Steady deposition from Mo(CO)₆ at low gas flux: growth rate against beam current

Model and conventions

I treat a flat surface under a uniform disc beam of radius r, with no surface diffusion. The electron flux is f = I/(eπr²), with I the magnitude of the current and e the elementary charge. J is the incident molecular flux, s the sticking probability on an empty site, n₀ the monolayer density, τ the residence time and σ the net dissociation cross-section per incident electron. Each dissociated molecule leaves a volume V of deposit and frees its site. The coverage n is the number of intact molecules per area, and the growth rate R is a height per time.

Set conditions: J = 2 × 10¹⁶ cm⁻² s⁻¹, r = 10 nm, I = 100 pA.

Assumed parameters of the model precursor: s = 0.5, n₀ = 2 × 10¹⁴ cm⁻², τ = 1 ms, σ = 10⁻¹⁶ cm², V = 0.05 nm³. The rates below therefore belong to this model and are not measured properties of Mo(CO)₆.

By "low gas flux" I mean sJ/n₀ < 1/τ. Here sJ/n₀ = 50 s⁻¹ and 1/τ = 1000 s⁻¹.

First attempt (WRONG, kept to locate the error)

W1. With the beam off, adsorption balances desorption:
sJ(1 − n/n₀) = n/τ, so n_off = sJ/k₀, with k₀ = sJ/n₀ + 1/τ.

W2. Electrons dissociate σfn molecules per area and time, so R = Vσfn.

W3. I put n = n_off at every current:
R_wrong = Vσf sJ/k₀.

W4. The rate is then proportional to I, and at 100 pA it comes out as R_wrong = 94.6 nm/s.

The symptom

I counted molecules. The wrong rate needs R_wrong/V = 1890 dissociations per nm² per second. Even on an empty surface, the gas supplies sJ = 100 sticking molecules per nm² per second. A steady deposit cannot consume more molecules than stick, so W4 is impossible.

The faulty line

It is W3. W1 is right with the beam off, and W2 is right for whatever coverage is present. W3 keeps the beam-off coverage while the beam is removing molecules, so it leaves the loss σfn out of the balance.

Mended derivation

With the beam on, the coverage obeys

dn/dt = sJ(1 − n/n₀) − n/τ − σfn = sJ − kn,
k = k₀ + σf = sJ/n₀ + 1/τ + σf.

Starting from n_off when the beam is switched on at t = 0, the solution is

n(t) = sJ/k + (n_off − sJ/k) exp(−kt).

The coverage falls to n = sJ/k with time constant 1/k, which is 0.0478 ms at 100 pA. Putting this steady coverage into W2 gives

R = Vσf sJ/(sJ/n₀ + 1/τ + σf).

Two limits check it:

• As f → 0, R/f → Vσn_off. The wrong line is the tangent to the right curve at zero current.
• As f → ∞ at fixed J, R → VsJ. Every molecule that sticks is then dissociated, and more current adds no growth.

Since R/(VsJ) = σf/(k₀ + σf) < 1 at any finite f, the molecule count is now respected.

The wrong line reaches the ceiling VsJ when σf = k₀, that is, at the current

I_c = eπr²k₀/σ = 5.29 pA.

At I_c the true rate is VsJ/2, so the proportional law is already wrong by a factor of 2.

The growth rate is plotted against beam current on logarithmic axes, for the model precursor with J = 2 × 10¹⁶ cm⁻² s⁻¹ and r = 10 nm held fixed. The wrong and right rates nearly coincide well below I_c. Above I_c the wrong line climbs past the ceiling VsJ, while the right curve levels off beneath it.

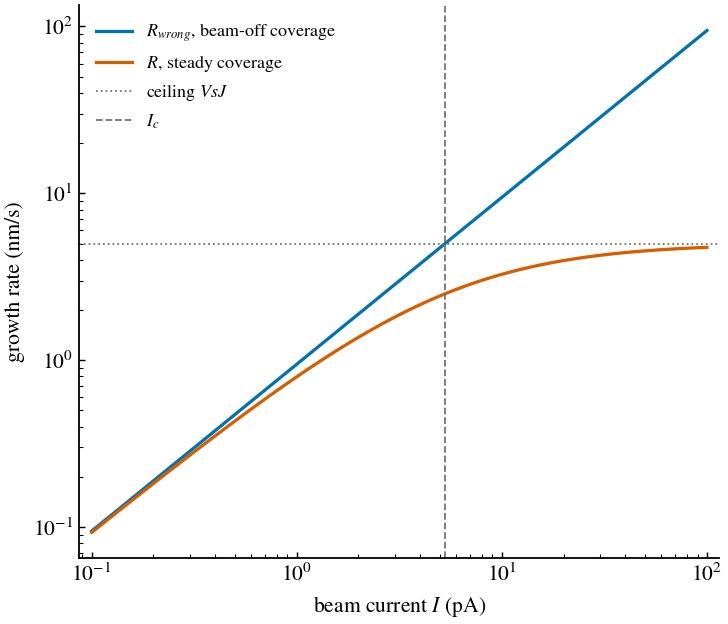

Size of the error

Dividing the two rates gives

R_wrong/R = 1 + σf/k₀ = 1 + I/I_c.

For the model precursor, with ceiling VsJ = 5 nm/s:

I = 0.1 pA: R_wrong = 0.0946 nm/s, R = 0.0928 nm/s, ratio 1.02
I = 1 pA: R_wrong = 0.946 nm/s, R = 0.796 nm/s, ratio 1.19
I = 10 pA: R_wrong = 9.46 nm/s, R = 3.27 nm/s, ratio 2.89
I = 100 pA: R_wrong = 94.6 nm/s, R = 4.75 nm/s, ratio 19.9

At 100 pA the proportional law overstates the growth rate by a factor of 19.9. If I plan a height of 20 nm with it, I set an exposure of 0.211 s. At the true steady rate that exposure deposits 1.00 nm.

Lowering the gas flux makes the error factor larger, because k₀ falls with J while σf stays fixed. As J → 0 the factor tends to 1 + στf, which is 20.9 at 100 pA.